We want to know why exchange pushes two germanium surfaces apart in one thin layer of the gap between them. The map uses the PBE functional on two overlapping, purely exponential density tails. Each row is scaled by that gap's local exchange energy, so colours show shares, not absolute strengths.

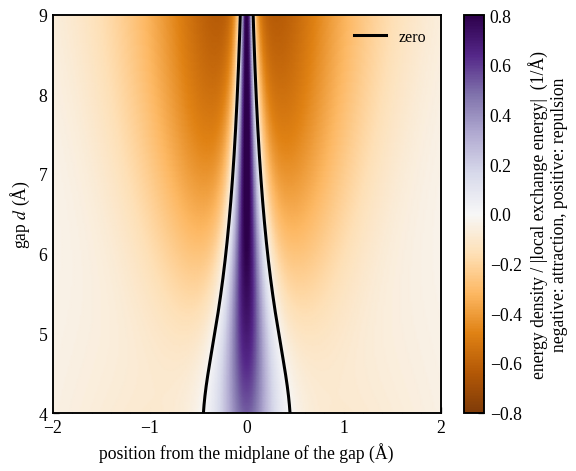

The violet stripe sits where the two density slopes cancel. PBE strengthens exchange where density is steep, by up to 1.804 times in a lone tail. At the midplane the summed density is flat and loses this bonus. In units of one tail's local exchange, the sum binds with $2^{4/3}=2.52$, the separate tails with nearly $2\times1.804=3.61$ at wide gaps. The shortfall is the repulsion.

Follow the black lines upward from 6 to 8 Å: what fraction of the stripe's width survives? Slope cancellation predicts $e^{-\kappa/3}=0.48$ per 2 Å, with density decay rate $\kappa=2.22$ Å⁻¹.

**Next calculation**

1. Compute realistic densities for two isolated germanium slabs, superpose them and redraw the map.
2. Measure $\kappa$ in the new tails and repeat the width test.
3. Replace one slab by a material with different $\kappa$. At wide gaps the stripe should follow zero total slope; if it follows equal densities, our explanation fails.
4. Include overlap inside the solids, omitted here, before assigning a sign to the total exchange contribution at 4 Å.